# Singly and multiply subtractive Kramers–Kronig relations

## 1. Premises and conventions

Fields vary as $e^{-i\omega t}$. The complex index is $N(\omega)=n(\omega)+ik(\omega)$, with $n$ and $k$ real for real $\omega$. The premises are:

1. **Causality.** $N(\omega)$ is analytic for $\operatorname{Im}\omega>0$ and continuous up to the real axis.
2. **Decay.** For large $|\omega|$ with $\operatorname{Im}\omega\ge 0$, $|N(\omega)-1|\le C/|\omega|^2$ with a constant $C$.
3. **Reality of the response.** On the real axis $N(-\omega)=N(\omega)^*$, so $n$ is even and $k$ is odd.
4. **Absorption.** $k(\omega)\ge0$ for $\omega>0$. This is used in section 5 for the sign and the bound of the truncation error.

The symbol $\mathrm P$ denotes the principal value: an interval $(\omega-\rho,\omega+\rho)$ is removed around each pole, and $\rho\to0$. Target and anchor frequencies are positive.

An **anchor** is a frequency $\omega_j$ at which $n(\omega_j)$ is known independently. The task is to find $n(\omega)$ from $k$ and the anchors.

## 2. The relation without anchors

Let $f=N-1$ and fix $\omega>0$. Integrate $f(\omega')/(\omega'-\omega)$ along the real axis, passing above the pole on a semicircle of radius $\rho$, and close the path by a semicircle of radius $R$ in the upper half plane. No singularity is enclosed, so Cauchy's theorem gives zero for the whole path.

- The large arc contributes at most $\pi R\,(C/R^2)/(R-\omega)$ in magnitude, which vanishes as $R\to\infty$.
- The small arc runs clockwise through half a turn. By continuity of $f$ it contributes $-i\pi f(\omega)$ as $\rho\to0$.

The remaining part is the principal value. It therefore exists, and

$$\mathrm P\!\int_{-\infty}^{\infty}\frac{f(\omega')}{\omega'-\omega}\,d\omega'=i\pi f(\omega).$$

The imaginary part is

$$n(\omega)-1=\frac1\pi\,\mathrm P\!\int_{-\infty}^{\infty}\frac{k(\omega')}{\omega'-\omega}\,d\omega'.$$

On the negative half-axis substitute $\omega'\to-\omega'$ and use $k(-\omega')=-k(\omega')$. The two halves combine through

$$\frac1{\omega'-\omega}+\frac1{\omega'+\omega}=\frac{2\omega'}{\omega'^2-\omega^2}.$$

The second term is regular at $\omega'=\omega$, so removing the small interval from it as well changes nothing in the limit. Hence

$$n(\omega)-1=\frac2\pi\,\mathrm P\!\int_0^\infty\frac{\omega' k(\omega')}{\omega'^2-\omega^2}\,d\omega'. \tag{1}$$

## 3. One anchor

Write (1) at $\omega$ and at $\omega_1\ne\omega$, and subtract. The constant 1 cancels. In each integral the interval around the other integral's pole may also be removed, because the integrand is continuous there and the removed part tends to zero. Both integrals then have the same domain, and their kernels combine:

$$\frac1{\omega'^2-\omega^2}-\frac1{\omega'^2-\omega_1^2}=\frac{\omega^2-\omega_1^2}{(\omega'^2-\omega^2)(\omega'^2-\omega_1^2)}.$$

The singly subtractive relation follows:

$$n(\omega)-n(\omega_1)=\frac2\pi(\omega^2-\omega_1^2)\,\mathrm P\!\int_0^\infty\frac{\omega' k(\omega')\,d\omega'}{(\omega'^2-\omega^2)(\omega'^2-\omega_1^2)}. \tag{2}$$

At large $\omega'$ the factor multiplying $k$ falls as $\omega'^{-3}$ in (2), against $\omega'^{-1}$ in (1).

## 4. Several anchors

Take $Q$ distinct anchors $\omega_1,\dots,\omega_Q$, all different from $\omega$. Let $x=\omega^2$, $x_j=\omega_j^2$, $s=\omega'^2$, and define

$$\Pi(x)=\prod_{j=1}^{Q}(x-x_j),\qquad L_j(x)=\prod_{i\ne j}\frac{x-x_i}{x_j-x_i}.$$

The $L_j$ are the Lagrange polynomials: $L_j(x_j)=1$, and $L_j(x_i)=0$ for $i\ne j$. For $Q=1$ the empty product gives $L_1=1$.

**Kernel identity.** For fixed $s$ consider

$$p(x)=\frac{\Pi(s)-\Pi(x)}{(s-x)\,\Pi(s)}.$$

The numerator vanishes at $x=s$, so the division by $s-x$ leaves a polynomial in $x$ of degree $Q-1$. Since $\Pi(x_j)=0$, its values at the anchors are $p(x_j)=1/(s-x_j)$. A polynomial of degree at most $Q-1$ is fixed by its values at $Q$ distinct points, so $p(x)=\sum_jL_j(x)/(s-x_j)$. Rearranging the definition of $p$ gives

$$\frac1{s-x}-\sum_{j=1}^{Q}\frac{L_j(x)}{s-x_j}=\frac{\Pi(x)}{(s-x)\,\Pi(s)}. \tag{3}$$

**Weights.** The polynomial $\sum_jL_j(x)$ equals 1 at all $Q$ anchors and has degree at most $Q-1$. Hence

$$\sum_{j=1}^{Q}L_j(x)=1. \tag{4}$$

**Combination.** Multiply (1) at $\omega_j$ by $L_j(\omega^2)$, sum over $j$, and subtract the sum from (1) at $\omega$. By (4) the constants cancel. By (3) the kernels combine, with the principal values merged as in section 3. The multiply subtractive relation is

$$n(\omega)=\sum_{j=1}^{Q}L_j(\omega^2)\,n(\omega_j)+\frac2\pi\,\Pi(\omega^2)\,\mathrm P\!\int_0^\infty\frac{\omega' k(\omega')\,d\omega'}{(\omega'^2-\omega^2)\prod_{j}(\omega'^2-\omega_j^2)}. \tag{5}$$

For $Q=1$ it reduces to (2). Each anchor contributes one factor $(\omega'^2-\omega_j^2)^{-1}$ to the kernel, which behaves as $\omega'^{-2}$ at large $\omega'$.

If $N$ tends to a real constant $n_\infty$ instead of 1, with premise 2 holding for $N-n_\infty$, then (1) holds with $n_\infty$ in place of 1. The constant again cancels by (4), and (5) is unchanged.

## 5. Truncation error

Suppose that

- $k$ is known for $0\le\omega'\le\omega_m$;
- the medium is transparent, $k=0$, for $\omega_m\le\omega'\le\omega_c$;
- $k$ is unknown above $\omega_c$.

Without a transparent window, set $\omega_c=\omega_m$. The target and all anchors lie below $\omega_c$; an anchor may lie above $\omega_m$.

Let $n_Q(\omega)$ be the estimate from (5) with the integral stopped at $\omega_m$, and let $n_0$ be the corresponding estimate from (1). The window contributes nothing, so the error $T_Q=n-n_Q$ is

$$T_Q(\omega)=\frac2\pi\,\Pi(\omega^2)\int_{\omega_c}^\infty\frac{\omega' k(\omega')\,d\omega'}{(\omega'^2-\omega^2)\prod_{j}(\omega'^2-\omega_j^2)}, \tag{6}$$

with $\Pi=1$ and an empty product in the denominator for $Q=0$.

**Zeros.** At $\omega=\omega_j$ the integral in (6) is finite and $\Pi$ vanishes. The truncation error is therefore zero at each anchor.

**Sign.** The integrand in (6) is non-negative. For a target below all anchors, $\Pi(\omega^2)$ has the sign $(-1)^Q$. The error is then alternately non-negative and non-positive as anchors above the target are added.

**Bound.** For $\omega'\ge\omega_c$ we have $0<(\omega'^2-\omega_j^2)^{-1}\le(\omega_c^2-\omega_j^2)^{-1}$. Taking these factors out of the integral leaves $T_0(\omega)$:

$$|T_Q(\omega)|\le T_0(\omega)\prod_{j=1}^{Q}B_j,\qquad B_j=\frac{|\omega^2-\omega_j^2|}{\omega_c^2-\omega_j^2}. \tag{7}$$

When $\omega_j/\omega_c\to0$, the denominator of $B_j$ approaches $\omega_c^2$, and the factor per anchor becomes $|\omega^2-\omega_j^2|/\omega_c^2$. The scale is the frequency $\omega_c$ where the missing absorption starts, which can lie far above the end $\omega_m$ of the record.

An anchor lowers the bound if $B_j<1$. For $\omega\ge\omega_j$ this follows from $\omega<\omega_c$. For $\omega<\omega_j$ it requires $2\omega_j^2<\omega_c^2+\omega^2$, which is satisfied whenever $\omega_j<\omega_c/\sqrt2$.

**Form for computation.** Apply (3) to the truncated integrals instead of the full ones. This gives

$$n_Q(\omega)=n_0(\omega)+\sum_{j=1}^{Q}L_j(\omega^2)\,[\,n(\omega_j)-n_0(\omega_j)\,]. \tag{8}$$

The bracket is $T_0(\omega_j)$. The anchors thus measure the missing contribution at $Q$ points, and (8) continues it to $\omega$ by a polynomial in $\omega^2$.

**Errors of the readings.** If each reading $n(\omega_j)$ is wrong by at most $\delta$, then (8) shifts by at most $\delta\sum_j|L_j(\omega^2)|$. For one anchor this is $\delta$.

## 6. A band model that satisfies the premises

The illustration needs a medium whose $n$ is known in closed form. Let a band extend from $\omega_a$ to $\omega_b$, with $0<\omega_a<\omega_b$, and let

$$m=\frac{\omega_b^2+\omega_a^2}{2},\qquad r=\frac{\omega_b^2-\omega_a^2}{2},\qquad u=\frac{m-\omega^2}{r}.$$

Its contribution to $N$ is taken as $K\,g(u)$ with $K>0$ and

$$g(u)=u-\sqrt{u-1}\,\sqrt{u+1}=\frac1{u+\sqrt{u-1}\,\sqrt{u+1}},$$

where the roots are principal ones. The two forms agree because their denominators and numerators multiply to $u^2-(u^2-1)=1$.

- **Analyticity.** For $\operatorname{Im}\omega>0$, $\omega^2$ avoids the half-line $[0,\infty)$, so $u$ avoids $(-\infty,m/r]$. Since $m/r>1$, neither root meets its cut.
- **Decay.** For large $|u|$ the second form gives $g\to1/(2u)$, which falls as $\omega^{-2}$.
- **Reality.** $g(u^*)=g(u)^*$, and $\omega\to-\omega^*$ turns $u$ into $u^*$.

For real $\omega>0$, approached from above, $u$ has an infinitesimal negative imaginary part. Inside the band $|u|<1$, so $\sqrt{u-1}=-i\sqrt{1-u}$ and $g=u+i\sqrt{1-u^2}$. Below the band $u>1$ and both roots are positive. Above the band $u<-1$, both roots equal $-i$ times a positive number, and their product is $-\sqrt{u^2-1}$. Therefore

$$\operatorname{Re}g=\begin{cases}u,&|u|\le1,\\[2pt] \dfrac{1}{u+\operatorname{sgn}(u)\sqrt{u^2-1}},&|u|>1,\end{cases}\qquad k=K\sqrt{1-u^2}\ \text{ for }|u|\le1, \tag{9}$$

and $k=0$ outside the band. The limits match at the edges, so $N$ is continuous on the real axis. With several bands, $N=1+\sum_bK_b\,g(u_b)$ satisfies all four premises.

## 7. Illustration: infrared bands of a model silica glass, anchored at 633 nm

A model glass with two infrared bands and one ultraviolet band stands in for fused silica. All band parameters below are assumed, and the results are those of the model. Frequencies are given as vacuum wavenumbers $\nu=1/\lambda=\omega/(2\pi c)$, where $c$ is the speed of light. Relations (1)–(9) keep their form, since the common factor $2\pi c$ cancels.

| band | lower edge (cm$^{-1}$) | upper edge (cm$^{-1}$) | $K$ |
|---|---|---|---|
| infrared 1 | 420 | 500 | 0.6 |
| infrared 2 | 1000 | 1200 | 0.8 |
| ultraviolet | 70000 | 200000 | 0.93 |

The record of $k$ ends at $\nu_m=$ 3000 cm$^{-1}$ and contains both infrared bands. The missing absorption starts at $\nu_c=$ 70000 cm$^{-1}$. The first anchor, at 633 nm, is $\nu_1=$ 15798 cm$^{-1}$. It lies in the transparent window.

**One anchor, target inside infrared band 2.** Take $\nu=$ 1100 cm$^{-1}$.

1. The infrared bands alone, by (9), give $n_0(\nu)=$ 1.0253.
2. At the anchor the model index is $n(\nu_1)=$ 1.4556, which serves as the reading. The infrared bands alone give $n_0(\nu_1)=$ 0.99960.
3. By (8) with $L_1=1$, $n_1(\nu)=$ 1.0253 + (1.4556 − 0.99960) = 1.4812.
4. The full model gives $n(\nu)=$ 1.4731. The error is $T_1=$ −0.00813, compared with $T_0=$ 0.448 without an anchor.

The bound (7) has $B_1=$ 0.0534; the realised ratio is $|T_1|/T_0=$ 0.0182.

**Two anchors.** Add a second reading at 1550 nm, $\nu_2=$ 6451.6 cm$^{-1}$, where the model index is 1.4467. At the same target the weights are $L_1=$ −0.194 and $L_2=$ 1.19, and (8) gives $n_2(\nu)=$ 1.47307. The errors at three targets are:

| $\nu$ (cm$^{-1}$) | $n$ | $T_0$ | $T_1$ | $T_2$ |
|---|---|---|---|---|
| 800 | 1.5795 | 0.448 | −0.00815 | 3.14 × 10⁻⁵ |
| 1100 | 1.4731 | 0.448 | −0.00813 | 3.09 × 10⁻⁵ |
| 2000 | 1.4133 | 0.448 | −0.00805 | 2.84 × 10⁻⁵ |

The signs alternate along each row, as (6) requires for targets below both anchors.

The magnitude of the truncation error, $|T_Q|$, is plotted against the target wavenumber without an anchor, with the anchor at 633 nm, and with both anchors at 633 nm and 1550 nm, for exact readings and the band parameters of the model glass. Each anchor in use produces a sharp dip, where the error passes through zero. Well below the anchors the errors are nearly constant and each added anchor lowers them strongly, while above both anchors $|T_1|$ and $|T_2|$ rise towards the ultraviolet band.

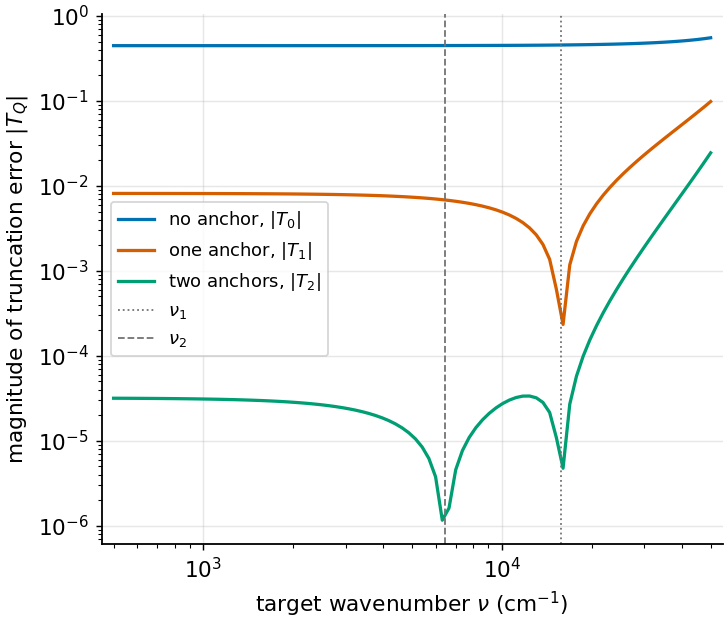

**Effect of reading errors.** Let each index reading be wrong by at most an assumed $\delta=$ 0.0005. At $\nu=$ 1100 cm$^{-1}$ the two-anchor estimate is then wrong by at most $|T_2|+\delta(|L_1|+|L_2|)=$ 7.25 × 10⁻⁴. The one-anchor estimate is wrong by at least $|T_1|-\delta=$ 0.00763. In this model the second anchor therefore improves the result even with these reading errors.